HOW A QUADRATIC CLOCK POINT RESPONDS
Margin comments on free-induction decay at 188 mT

The statement under comment

A donor spin in enriched silicon, modelled on the bismuth clock transition, has a transition frequency f that is stationary at the clock field B_c = 188 mT. With b = B − B_c,

f = f₀ + ½ f₂ b².

Here b is longitudinal, that is, parallel to the static field. It is constant during one run and is drawn afresh for each run from a Gaussian of zero mean and variance σ². Averaged over runs, the coherence has the magnitude

|W(t)| = [1 + (2π f₂ σ² t)²]^(−1/4).

Frequencies are in cycles per second, so f₂ is in Hz/T². Relaxation and all noise other than b are left out. W is normalised to W(0) = 1.

The question

The model has an assumed curvature f₂ = 150 GHz/T² and an assumed noise amplitude σ = 0.01 mT. The coherence is read at t = 100 ms. What happens to this reading, and to the time at which |W| has fallen to 1/e, when one thing is changed?

(a) The noise amplitude σ is doubled.
(b) Further enrichment removes half of the noise sources.
(c) The curvature f₂ changes sign.
(d) The magnet is set 50 ppm too high.
(e) The magnet is set 1 percent too high, and σ is then doubled there.

Comments 1 to 4 supply the steps behind the formula. Comments 5 to 9 answer the question, each with a prediction by reasoning before the calculation.

1. Beside “averaged over runs”: where the two factors of ½ go

Take the density-matrix element ρ₀₁, with state 0 the lower one, in the frame rotating at f₀. In one run it gains the factor exp(iφ), where

φ = 2π (f − f₀) t = π f₂ b² t.

The ½ of the Taylor expansion has turned 2π into π. Now define the dimensionless time

θ = 2π f₂ σ² t, so that φ = θ b²/(2σ²).

The phase then has the same form as the exponent of the Gaussian weight, and the two combine:

W = (2πσ²)^(−1/2) ∫ exp[−(1 − iθ) b²/(2σ²)] db = (1 − iθ)^(−1/2).

The integral runs over all real b. It converges because the real part of 1 − iθ is 1.

2. Beside “the power −1/4”: modulus and branch

The Gaussian integral supplies the power −1/2. The modulus |1 − iθ| = (1 + θ²)^(1/2) supplies another ½, and together they give −1/4.

The square root is the branch that equals 1 at t = 0 and continues smoothly from there. Since 1 − iθ stays in the right half-plane, this is the principal branch, and the phase of W is

arg W = ½ arctan θ.

For small θ this is θ/2 = 2π (½ f₂ σ²) t, the phase that belongs to the mean frequency shift ½ f₂ σ². For long times and f₂ > 0 it approaches π/4.

3. Beside “a long-time tail”: why a power law

For |θ| → ∞ the formula gives |W| → |θ|^(−1/2) = (2π |f₂| σ² t)^(−1/2).

The reason lies in the runs whose b is close to zero. A run keeps |φ| below 1 as long as |b| < (π |f₂| t)^(−1/2). This window narrows as t^(−1/2), while the probability density at b = 0 stays fixed at 1/(σ√(2π)). The fraction of runs still in phase therefore falls as t^(−1/2).

The prefactor follows as well. The Fresnel integral ∫ exp(iπ f₂ b² t) db over all b has the modulus (|f₂| t)^(−1/2). Multiplied by the density at b = 0, it gives (2π |f₂| σ² t)^(−1/2), in agreement with the formula.

4. Beside “the decay time”: two times that differ

The time at which |θ| = 1 is

t_q = 1/(2π |f₂| σ²) = 10.6 ms.

At this time |W| = 2^(−1/4) = 0.841. The 1/e time follows from 1 + θ² = e⁴:

t_e = √(e⁴ − 1) t_q = 77.7 ms.

At the reading time θ = 9.42, and the unchanged model gives |W| = 0.325. The tail formula gives 0.326 there, so the tail can be used for predictions at this reading.

5. Change (a): σ is doubled

Prediction. The phase of a run goes as b². Doubling every b multiplies every phase by 4, so the same decay curve is traversed four times as fast. The 1/e time must fall to a quarter. In the tail |W| goes as t^(−1/2), so a fourfold speed should halve the reading.

Calculation. With 2σ in place of σ, t_e = 19.4 ms and |W| = 0.163. The reading is 0.501 times the unchanged one. The small excess over ½ comes from the 1 in 1 + θ².

6. Change (b): half of the noise sources are removed

An assumption is needed to connect enrichment with σ. Let b be the sum of independent contributions of zero mean and equal variance from the residual magnetic nuclei, and let the sum stay Gaussian. Then σ² is proportional to the number of these nuclei.

Prediction. Half the sources give half the variance. Since θ contains σ² itself, the 1/e time doubles. In the tail the reading rises by a factor close to √2.

Calculation. With σ²/2 in place of σ², t_e = 155 ms and |W| = 0.456. The reading rises by the factor 1.40, compared with √2 = 1.41. It stays below √2 because (1 + θ²)/(1 + θ²/4) is less than 4 at every finite θ.

7. Change (c): f₂ changes sign

Prediction. A minimum of f becomes a maximum. Each run keeps the size of its phase and reverses the sign, so W turns into its complex conjugate. The magnitude does not respond, but the phase does.

Calculation. |W| contains θ² and remains 0.325; t_e remains 77.7 ms. The phase ½ arctan θ goes from +42.0 degrees to −42.0 degrees. A measurement of one fixed transverse component can therefore change although the magnitude does not.

8. Change (d): the magnet is 50 ppm too high

The mean of B − B_c is now δ = 0.00940 mT, and f = f₀ + ½ f₂ (δ + b)².

Prediction. The offset adds a term f₂ δ b that is linear in the noise, so coherence must be lost. The direction of the offset cannot matter, because replacing δ by −δ and b by −b leaves f and the Gaussian unchanged.

The size in the tail follows from comment 3. The runs that stay in phase are those with B near B_c, which now means b near −δ. The probability density there is lower than at the centre by exp(−δ²/(2σ²)) = 0.643. The reading should fall by about this factor, and the power t^(−1/2) should survive. Setting the tail equal to 1/e then gives θ = exp(2 − δ²/σ²), so the 1/e time should fall by about exp(−δ²/σ²) = 0.413.

Calculation. The exponent under the integral is now

−b²/(2σ²) + iθ (b + δ)²/(2σ²).

Completing the square in b gives

W = (1 − iθ)^(−1/2) exp[ iθ δ² / (2σ² (1 − iθ)) ].

The real part of iθ/(1 − iθ) is −θ²/(1 + θ²). Hence

|W| = (1 + θ²)^(−1/4) exp[ −(δ²/(2σ²)) θ²/(1 + θ²) ].

The reading becomes 0.210, which is 0.646 times the unchanged one. The 1/e time, found as a root of this formula, is 33.5 ms, or 0.431 times the unchanged one. Both factors lie near their predictions.

At early times the loss is

1 − |W| ≈ θ² [ ¼ + δ²/(2σ²) ].

An offset of σ/√2 = 0.00707 mT thus doubles the early loss. This sets the tolerance of the magnet: it is measured against σ, not against B_c.

9. Change (e): the magnet is 1 percent too high, then σ is doubled

Assume that the quadratic form of f, with the same f₂, holds out to this offset. Now δ = 1.88 mT, and δ/σ = 188.

Prediction. With δ much larger than σ, the linear term f₂ δ b governs the spread of phases. The phase spread in a time t is

g = 2π |f₂| δ σ t.

It is proportional to σ, whereas θ is proportional to σ². Doubling σ should therefore halve the decay time here, instead of quartering it.

Calculation. Put |θ| = gσ/δ into the formula of comment 8 and let δ/σ → ∞ at fixed g. The result is

|W| → exp(−g²/2),

which reaches 1/e at g = √2. The ratio of the 1/e time at the clock point to the one at the offset is then

√(e⁴ − 1) (δ/σ)/√2 = 973.

The full formula, solved for its root, gives a 1/e time of 0.0798 ms with σ and 0.0399 ms with 2σ. Their ratio is 0.500. The same doubling at the clock point gave 0.250.

Moving to the clock point thus lengthens the decay time and also makes it more sensitive, in relative terms, to the noise amplitude. The logarithmic derivative d ln t_e / d ln σ is −2 at the clock point and −1 in the linear limit.

10. The responses side by side

Reading |W| at 100 ms; 1/e time

Unchanged: 0.325; 77.7 ms
(a) σ doubled: 0.163; 19.4 ms
(b) σ² halved: 0.456; 155 ms
(c) f₂ reversed: 0.325; 77.7 ms
(d) magnet 50 ppm high: 0.210; 33.5 ms

These numbers belong to the model with its assumed f₂ and σ. The scaling with σ², the insensitivity to the sign of f₂ and the factor exp(−δ²/(2σ²)) in the tail follow from the quadratic frequency and the quasistatic Gaussian field.

A change of σ shifts the whole decay curve sideways on the logarithmic time axis, whereas the magnet offset lowers the tail and leaves its slope unchanged. The curves show |W| against t for the unchanged model and for changes (a) to (d), with f₂ = ±150 GHz/T², σ = 0.01 mT where it is not changed, and an offset of 50 ppm in (d). The straight lines mark the reading time and the level 1/e.

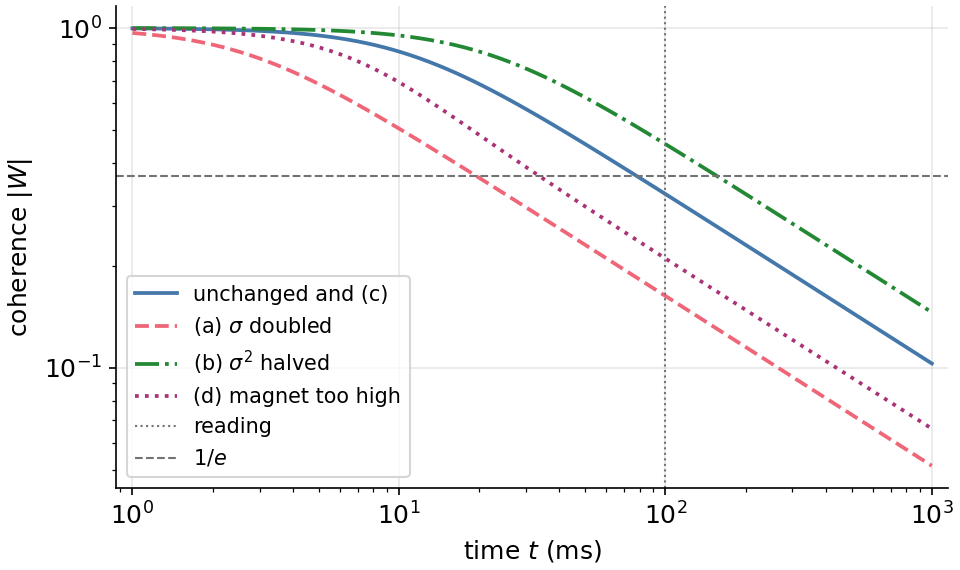

